Effective penetration depth and mode spacing of a grating cavity

STATEMENT

A uniform, lossless acoustic grating has length L and coupling coefficient κ per unit length. At its Bragg frequency, the phase of its reflection coefficient changes with frequency as fast as that of a localized mirror placed a distance

Lp = tanh(|κ|L) / (2|κ|)

behind the front edge of the grating. Two such gratings, facing each other with a distance Lc between their inner edges, form a cavity whose local mode spacing at the Bragg frequency is

Δf = v / [2(Lc + 2Lp)],

where v is the wave velocity. For a short grating, 0 < |κ|L < 1, the depth satisfies (tanh 1 / 2) L < Lp < L/2, with tanh 1 / 2 = 0.381.

PREMISES AND CONVENTIONS

1. The time factor is exp(−iωt), so exp(ikx) travels towards +x. A reflection that delays the wave has a phase that rises with ω.

2. One acoustic mode propagates, in one dimension, with a frequency-independent velocity v. This velocity is the same in the gap and, as an average, in the gratings. The gap contains no transducer or other scatterer.

3. The grating period is p. The Bragg wavenumber is β₀ = π/p, the Bragg frequency is f₀ = v/(2p), and the detuning is δ = ω/v − β₀.

4. In a grating the field is A(x) exp(iβ₀x) + B(x) exp(−iβ₀x). The amplitudes obey linear coupled-mode equations with constant coefficients, and κ is nonzero and independent of frequency. The amplitudes are normalized so that the net power flow is |A|² − |B|².

5. The right-hand grating occupies 0 < x < L, and no wave enters it from beyond x = L. The left-hand grating is its mirror image about the middle of the gap.

6. A mode is a real frequency at which the phase Φ accumulated in one round trip is an integer multiple of 2π. The local mode spacing is 2π/(dΦ/df).

PROOF

Step 1. The coupled equations

Without coupling, the two waves vary as exp(±iωx/v), so A varies as exp(iδx) and B as exp(−iδx). With coupling,

dA/dx = iδA + iκB
dB/dx = −iδB + iκ′A.

The absence of loss fixes κ′. Differentiating the power flow gives

d(|A|² − |B|²)/dx = 2 Re(iκA*B) − 2 Re(iκ′AB*).

A number and its complex conjugate have the same real part, so the last term equals −2 Re(−iκ′*A*B). The derivative is therefore 2 Re[i(κ + κ′*)A*B]. It vanishes for every A and B if and only if κ′ = −κ*. Hence

dA/dx = iδA + iκB
dB/dx = −iκ*A − iδB.   (1)

Step 2. The reflection coefficient

Write (1) as d(A, B)ᵀ/dx = M(A, B)ᵀ. The matrix M has first row (iδ, iκ) and second row (−iκ*, −iδ). Its off-diagonal products cancel on squaring, and each diagonal element of M² is |κ|² − δ². With I the unit matrix,

M² = s² I,  s² = |κ|² − δ².

Separating the even and odd powers in the exponential series gives

exp(ML) = I cosh(sL) + M sinh(sL)/s.

The second row of this matrix, with B(L) = 0, reads

0 = −iκ* [sinh(sL)/s] A(0) + [cosh(sL) − iδ sinh(sL)/s] B(0).

The reflection coefficient at the front edge is r = B(0)/A(0), so

r = iκ* sinh(sL) / [s cosh(sL) − iδ sinh(sL)].   (2)

For |δ| < |κ| the quantity s is real and can be taken positive. The squared magnitude of the denominator is

s² cosh²(sL) + δ² sinh²(sL) = s² + |κ|² sinh²(sL),

because cosh² = 1 + sinh² and s² + δ² = |κ|². Therefore

|r|² = |κ|² sinh²(sL) / [s² + |κ|² sinh²(sL)].

At δ = 0 this becomes |r|² = tanh²(|κ|L).

Step 3. The phase slope and the equivalent mirror

For |δ| < |κ| the real part of the denominator in (2) is positive. Its phase is −arctan[δ tanh(sL)/s], and division reverses the sign. The phase φ of r is thus

φ = φ₀ + arctan[δ tanh(sL)/s],  φ₀ = arg(iκ*).   (3)

Near δ = 0, s differs from |κ| by a term of order δ². To first order in δ, the argument of the arctangent is therefore δ tanh(|κ|L)/|κ|, and

dφ/dδ at δ = 0 equals tanh(|κ|L)/|κ|.

Now replace the grating by a mirror at x = Lp whose own reflection phase is constant. The wave travels the extra distance 2Lp, which adds the phase 2(β₀ + δ)Lp. The slope with respect to δ is 2Lp. Equating the slopes gives

Lp = tanh(|κ|L)/(2|κ|).   (4)

This equality concerns the slope; the constant phase of the equivalent mirror is chosen separately to match φ₀.

To obtain the bounds for a short grating, put g = |κ|L, so that Lp/L = tanh(g)/(2g). The derivative of tanh(g)/g is

[2g − sinh(2g)] / [2g² cosh²(g)],

which is negative for g > 0 because sinh(2g) > 2g. The ratio Lp/L therefore falls from its limit 1/2 at g → 0 to tanh 1 / 2 at g = 1. In the weak-coupling limit the equivalent mirror lies at the middle of the grating.

The scaled penetration depth |κ|Lp from (4) is plotted against |κ|L, together with the scaled depth |κ|L/2 of the middle of the grating; in these variables no other parameter enters. The two curves merge for weak coupling and separate visibly before |κ|L = 1, the upper end of the short-grating range. For stronger coupling the equivalent mirror lies well in front of the middle, and its depth levels off towards Lp = 1/(2|κ|), however long the grating is.

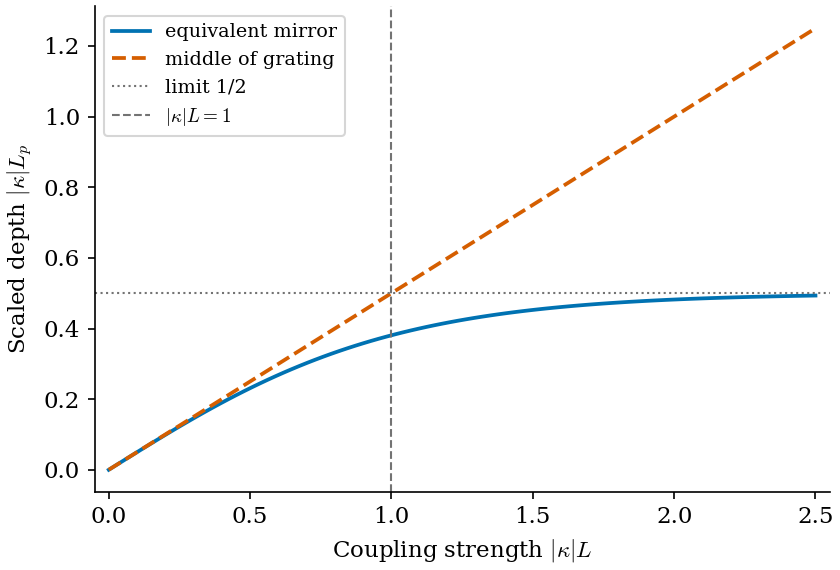

Step 4. The cavity

By mirror symmetry, both gratings have the reflection coefficient r at their inner edges. A wave that crosses the gap twice and is reflected once at each end is multiplied by

G = r² exp[2i(β₀ + δ)Lc].

If a source adds amplitude S to the right-going wave at the left edge, the steady amplitude F there satisfies F = S + GF, or F = S/(1 − G). For a given |G| < 1, |F| is largest when G is real and positive. This is the phase condition of premise 6.

The round-trip phase is

Φ = 2(β₀ + δ)Lc + 2φ.   (5)

At the Bragg frequency, (4) and (5) give dΦ/dδ = 2Lc + 4Lp. Since δ = 2πf/v − β₀, dδ/df = 2π/v. Hence

dΦ/df = (4π/v)(Lc + 2Lp),

and

Δf = 2π/(dΦ/df) = v/[2(Lc + 2Lp)].   (6)

This proves the statement.

Step 5. From local spacing to neighbouring modes

Equation (6) uses the slope at one frequency. The distance to the next mode also depends on the curvature of the phase. Let y = δ/|κ| and t = tanh g. Since s/|κ| = √(1 − y²) = 1 − y²/2 + …, expansion gives

tanh(sL) = t − (g y²/2)(1 − t²) + …
|κ| tanh(sL)/s = t + (y²/2)[t − g(1 − t²)] + ….

Multiplying the second line by y and using arctan z = z − z³/3 + … turns (3) into

φ − φ₀ = t y + C y³ + …,
C = ½[t − g(1 − t²)] − t³/3.   (7)

For small g, insert t = g − g³/3 + 2g⁵/15 − …. The two parts of C become

½[t − g(1 − t²)] = g³/3 − 4g⁵/15 + …
t³/3 = g³/3 − g⁵/3 + ….

The terms in g³ cancel, leaving C = g⁵/15 + ….

Suppose that a mode lies at the Bragg frequency. The next mode has Φ larger by 2π. Put D = |κ|(Lc + 2Lp) = |κ|Lc + t. Division of the phase condition by 2 gives

D y + C y³ + … = π.

Without the cubic term, y₀ = π/D, which reproduces (6). Setting y = y₀ + ε and keeping first-order terms in C and ε gives ε = −C y₀³/D. The distance to the next mode is therefore

Δf₁ ≈ Δf [1 − C y₀²/D].   (8)

NUMERICAL ILLUSTRATION

Consider a model surface-acoustic-wave cavity with an assumed velocity v = 4000 m/s and an assumed coupling per period |κ|p = 0.01. The period is p = 2000 nm. Each grating has 60 periods, and the gap between the inner edges is 400 periods long. The phase of κ is assumed to be π/2, so iκ* = |κ| and φ₀ = 0. Since β₀Lc is then an integer multiple of π, a mode lies at the Bragg frequency.

The lengths and the coupling strength are

L = 120 µm
Lc = 800 µm
|κ|L = 0.600, which is below one.

The Bragg frequency is f₀ = v/(2p) = 1000 MHz, and each grating reflects the power fraction tanh²(|κ|L) = 0.288 there.

Equation (4) gives the penetration depth

Lp = 53.7 µm,

or 0.448 of the grating length. The effective cavity length is

Lc + 2Lp = 907 µm,

and (6) gives the local mode spacing

Δf = 2.2041 MHz.

Placing the mirrors at the inner edges instead would give v/(2Lc) = 2.5000 MHz, which is larger by the factor 1 + 2Lp/Lc = 1.134.

Solving the full phase condition with (3) and (5) puts the next mode at δ/|κ| = 0.692, inside the interval |δ| < |κ|. Its distance from the Bragg frequency is

Δf₁ = 2.2033 MHz.

The relative reduction predicted by (8) is C y₀²/D = 3.61 × 10⁻⁴. For this model cavity, the penetration depth at the Bragg frequency therefore gives a local mode spacing of 2.20 MHz.